\section*{Term energies of the shell $p^N$}

\textbf{Result.} Let $N$ electrons, $1\le N\le 6$, occupy one $p$ shell with a common radial function. The Coulomb repulsion within the shell has the energy
\begin{equation}
E(N,L,S)=\frac{N(N-1)}{2}F_0+F_2\left[\frac{5N(4-N)}{2}-\frac32L(L+1)-6S(S+1)\right]
\label{result}
\end{equation}
in every state of total orbital angular momentum $L$ and total spin $S$. It follows that
\begin{equation}
\frac{E({}^1S)-E({}^1D)}{E({}^1D)-E({}^3P)}=\frac32\quad(p^2,\,p^4),\qquad
\frac{E({}^2P)-E({}^2D)}{E({}^2D)-E({}^4S)}=\frac23\quad(p^3).
\label{ratios}
\end{equation}

\textbf{Conventions.} Angular momenta are in units of $\hbar$. The radial function $u(r)$ is real, with $\int_0^\infty u^2\,dr=1$. The Slater integrals are
\begin{equation}
F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,u(r)^2u(r')^2\,dr\,dr',\qquad F_0=F^0,\quad F_2=\frac{F^2}{25},
\label{slater}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r,r'$. The real orbitals have the angular parts $\sqrt{3/4\pi}\,n_a$, where $a=x,y,z$ and $\mathbf n=\mathbf r/r$. With $v$ the repulsion of two electrons, the interaction in the shell is
\begin{equation}
V=\frac12\sum_{abcd}\sum_{\sigma\sigma'}\langle ab|v|cd\rangle\,
a^\dagger_{a\sigma}a^\dagger_{b\sigma'}a_{d\sigma'}a_{c\sigma}.
\label{second}
\end{equation}
On antisymmetric $N$-electron states it equals $\sum_{i<j}v_{ij}$. Spin-orbit coupling and mixing with other configurations are left out. One-electron energies are common to all terms of $p^N$ and cancel in their differences.

\subsection*{Problem 1. The repulsion of one pair}

Let $\Pi$ exchange the orbitals of two electrons, and let $K$ be the contraction operator:
\begin{equation}
\langle ab|\Pi|cd\rangle=\delta_{ad}\delta_{bc},\qquad \langle ab|K|cd\rangle=\delta_{ab}\delta_{cd}.
\end{equation}
Show that within the shell
\begin{equation}
v=F_0+F_2\left[3(\Pi+K)-2\right].
\label{pair}
\end{equation}

\textbf{Solution.} Expand the repulsion in Legendre polynomials:
\begin{equation}
\frac{1}{|\mathbf r-\mathbf r'|}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\mathbf n\cdot\mathbf n').
\end{equation}
A product $n_an_c$ is even and of degree 2, so it contains spherical harmonics of rank 0 and 2 alone. By the addition theorem, only $k=0$ and $k=2$ contribute. The term $k=0$ gives $F_0$ times the identity.

For $k=2$ write
\begin{equation}
P_2(\mathbf n\cdot\mathbf n')=\frac32\sum_{ij}\left(n_in_j-\frac{\delta_{ij}}3\right)\left(n'_in'_j-\frac{\delta_{ij}}3\right).
\end{equation}
Isotropy and symmetry in all indices fix the angular average of four components up to a factor. Setting $i=j$, $a=c$ and summing fixes the factor:
\begin{equation}
\overline{n_in_jn_an_c}=\frac{1}{15}\left(\delta_{ij}\delta_{ac}+\delta_{ia}\delta_{jc}+\delta_{ic}\delta_{ja}\right).
\label{moment}
\end{equation}
The two orbitals contribute $3n_an_c/4\pi$ to the integrand. Hence $n_in_j-\delta_{ij}/3$ has the matrix
\begin{equation}
(q_{ij})_{ac}=\frac15\left(\delta_{ia}\delta_{jc}+\delta_{ic}\delta_{ja}-\frac23\delta_{ij}\delta_{ac}\right).
\end{equation}
Multiplying two such matrices and summing over $i,j$ gives
\begin{equation}
\frac32\sum_{ij}(q_{ij})_{ac}(q_{ij})_{bd}
=\frac32\cdot\frac{1}{25}\left[2\delta_{ab}\delta_{cd}+2\delta_{ad}\delta_{bc}-\frac43\delta_{ac}\delta_{bd}\right].
\end{equation}
This is the matrix element of $[3(\Pi+K)-2]/25$. The radial factor is $F^2=25F_2$, which proves \eqref{pair}.

\subsection*{Problem 2. Contraction in terms of angular momentum}

Show that $\mathbf l_1\cdot\mathbf l_2=\Pi-K$, and hence
\begin{equation}
v=F_0+F_2\left[6\Pi-3(\mathbf l_1\cdot\mathbf l_2)-2\right].
\label{pairl}
\end{equation}

\textbf{Solution.} In the real basis the components of $\mathbf l$ have the matrices $(l_k)_{ac}=-i\varepsilon_{kac}$. Therefore
\begin{equation}
\sum_k(l_k)_{ac}(l_k)_{bd}=-\sum_k\varepsilon_{kac}\varepsilon_{kbd}
=\delta_{ad}\delta_{bc}-\delta_{ab}\delta_{cd}.
\end{equation}
The right side is the matrix element of $\Pi-K$. Inserting $K=\Pi-\mathbf l_1\cdot\mathbf l_2$ in \eqref{pair} gives \eqref{pairl}.

\subsection*{Problem 3. Antisymmetry brings in the spin}

Show that on antisymmetric states each pair interaction acts as
\begin{equation}
v_{ij}=F_0+F_2\left[-5-3(\mathbf l_i\cdot\mathbf l_j)-12(\mathbf s_i\cdot\mathbf s_j)\right].
\label{pairs}
\end{equation}

\textbf{Solution.} The operator exchanging two spins is
\begin{equation}
\Sigma_{ij}=\frac12+2(\mathbf s_i\cdot\mathbf s_j),
\end{equation}
because $\mathbf s_i\cdot\mathbf s_j$ equals $1/4$ in the triplet and $-3/4$ in the singlet, which gives the exchange values $+1$ and $-1$.

Exchanging both orbital and spin changes the sign of an antisymmetric state $\Psi$, so $\Sigma_{ij}\Pi_{ij}\Psi=-\Psi$. Since $\Sigma_{ij}^2=1$, it follows that $\Pi_{ij}\Psi=-\Sigma_{ij}\Psi$. The term $6\Pi_{ij}$ in \eqref{pairl} thus becomes $-3-12(\mathbf s_i\cdot\mathbf s_j)$, and \eqref{pairs} follows. The argument applies to each pair of an $N$-electron state separately.

\subsection*{Problem 4. The sum over all pairs}

Prove the energy formula \eqref{result}.

\textbf{Solution.} Squaring $\mathbf L=\sum_i\mathbf l_i$ and $\mathbf S=\sum_i\mathbf s_i$, with $\mathbf l_i^2=2$ and $\mathbf s_i^2=3/4$, gives
\begin{equation}
\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\frac{L(L+1)-2N}{2},\qquad
\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac{S(S+1)-3N/4}{2}
\end{equation}
on states of given $L$ and $S$. There are $N(N-1)/2$ pairs. Summing \eqref{pairs} yields the coefficient of $F_2$:
\begin{equation}
-\frac{5N(N-1)}2-\frac32L(L+1)+3N-6S(S+1)+\frac{9N}{2}.
\end{equation}
The terms that depend on $N$ alone combine to $5N(4-N)/2$. This is \eqref{result}. The sum contains no operators besides $\mathbf L^2$ and $\mathbf S^2$, so every antisymmetric state with definite $L$ and $S$ is an eigenstate of $V$.

\subsection*{Problem 5. Two and four electrons}

Find the terms of $p^2$ and $p^4$ and their energies, and prove the first ratio in \eqref{ratios}.

\textbf{Solution.} Two orbital momenta $l=1$ couple to $L=2,1,0$. The states with $L=2$ and $L=0$ are symmetric under exchange and require the antisymmetric spin state $S=0$. The states with $L=1$ are antisymmetric and require $S=1$. The terms of $p^2$ are therefore ${}^1S$, ${}^1D$ and ${}^3P$.

A determinant of $p^4$ is fixed by its two empty spin orbitals. The filled shell has $M_L=M_S=0$, so the determinant has the negatives of the sums $M_L,M_S$ over the empty spin orbitals. The set of pairs $(M_L,M_S)$ of $p^2$ is unchanged by reversal of both signs. Hence $p^4$ has the same terms. Formula \eqref{result} gives

\begin{center}
\begin{tabular}{lcc}
Term & $p^2$ & $p^4$\\ \hline
${}^1S$ & $F_0+10F_2$ & $6F_0$\\
${}^1D$ & $F_0+F_2$ & $6F_0-9F_2$\\
${}^3P$ & $F_0-5F_2$ & $6F_0-15F_2$
\end{tabular}
\end{center}

In both columns the upper interval is $9F_2$ and the lower one $6F_2$. The integrand of $F^2$ is non-negative and not identically zero, so $F_2>0$ and the ratio is $3/2$.

\subsection*{Problem 6. Three electrons}

Find the terms of $p^3$ and their energies, and prove the second ratio in \eqref{ratios}.

\textbf{Solution.} For $M_S=3/2$ the three spin-up electrons fill the three orbitals, which gives one state with $M_L=0$. It belongs to ${}^4S$.

For $M_S=1/2$ two spin-up electrons occupy two different orbitals and have the sum $m=1,0,-1$. The spin-down electron adds $1$, $0$ or $-1$. The nine values of $M_L$ are those of $L=2$, $L=1$ and $L=0$, once each. The set $L=0$ is the $M_S=1/2$ component of ${}^4S$. The other two sets are ${}^2D$ and ${}^2P$. From \eqref{result},
\begin{equation}
E({}^4S)=3F_0-15F_2,\qquad E({}^2D)=3F_0-6F_2,\qquad E({}^2P)=3F_0.
\label{p3}
\end{equation}
The intervals are
\begin{equation}
E({}^2D)-E({}^4S)=9F_2,\qquad E({}^2P)-E({}^2D)=6F_2,
\label{intervals}
\end{equation}
and their ratio is $2/3$. Since $F_2>0$, the quartet is lowest and ${}^2P$ highest.

\subsection*{Problem 7. A radial model}

Take $u(r)\propto r^ne^{-\zeta r}$ with integer $n\ge2$ and $\zeta>0$. Show that
\begin{equation}
F^2=\frac{e^2}{4\pi\varepsilon_0}\,2\zeta J_n,\qquad
J_n=\frac{2\,(2n-3)!}{[(2n)!]^2}\sum_{k=0}^{2n-3}\frac{(2n+2+k)!}{k!\,2^{2n+3+k}}.
\label{Jn}
\end{equation}

\textbf{Solution.} In the variable $x=2\zeta r$ the normalised density is $x^{2n}e^{-x}/(2n)!$. The regions $r<r'$ and $r>r'$ contribute equally to \eqref{slater}. With $y$ the smaller and $x$ the larger variable,
\begin{equation}
J_n=\frac{2}{[(2n)!]^2}\int_0^\infty dy\,y^{2n+2}e^{-y}\int_y^\infty dx\,x^{2n-3}e^{-x}.
\end{equation}
Repeated integration by parts gives the inner integral
\begin{equation}
\int_y^\infty x^{2n-3}e^{-x}\,dx=(2n-3)!\,e^{-y}\sum_{k=0}^{2n-3}\frac{y^k}{k!}.
\end{equation}
The remaining integrals are $\int_0^\infty y^{2n+2+k}e^{-2y}dy=(2n+2+k)!/2^{2n+3+k}$, which proves \eqref{Jn}.

\subsection*{Problem 8. Nitrogen $2p^3$ and phosphorus $3p^3$}

Apply the results to model atoms of nitrogen and phosphorus. Use the radial function of Problem 7 with $n=2$ for $2p$ and $n=3$ for $3p$. The assumed exponents are $\zeta a_0=1.9$ for nitrogen and $\zeta a_0=1.6$ for phosphorus, where $a_0$ is the Bohr radius. Find the term intervals.

\textbf{Solution.} Equation \eqref{Jn} gives $J_2=0.08789$ and $J_3=0.06813$. Then $F_2=F^2/25$ and the intervals \eqref{intervals} give, in eV,

\begin{center}
\begin{tabular}{lccc}
Model atom & $F_2$ & $E({}^2D)-E({}^4S)$ & $E({}^2P)-E({}^2D)$\\ \hline
N $2p^3$ & 0.364 & 3.27 & 2.18\\
P $3p^3$ & 0.237 & 2.14 & 1.42
\end{tabular}
\end{center}

Both intervals are smaller in the phosphorus model, because its $F_2$ is smaller. The sizes in eV rest on the assumed radial functions. The ratio of the intervals does not: $F_2$ cancels, and for both configurations
\begin{equation}
\frac{E({}^2P)-E({}^2D)}{E({}^2D)-E({}^4S)}=\frac{6F_2}{9F_2}=\frac23.
\end{equation}

The plot below shows the energies of the $p^3$ terms, measured from ${}^4S$, against $F_2$, with the values of the two model atoms marked. Both doublets rise in proportion to $F_2$, so the phosphorus model has the same pattern of terms as the nitrogen model on a smaller scale.

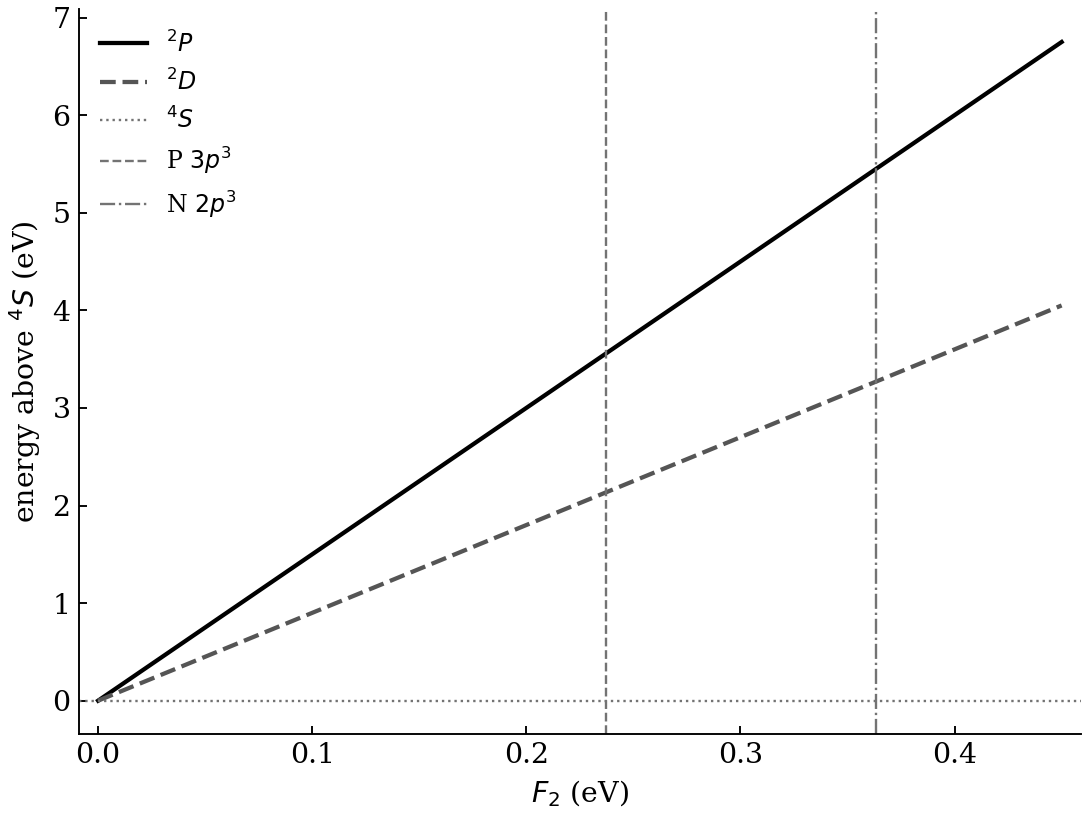

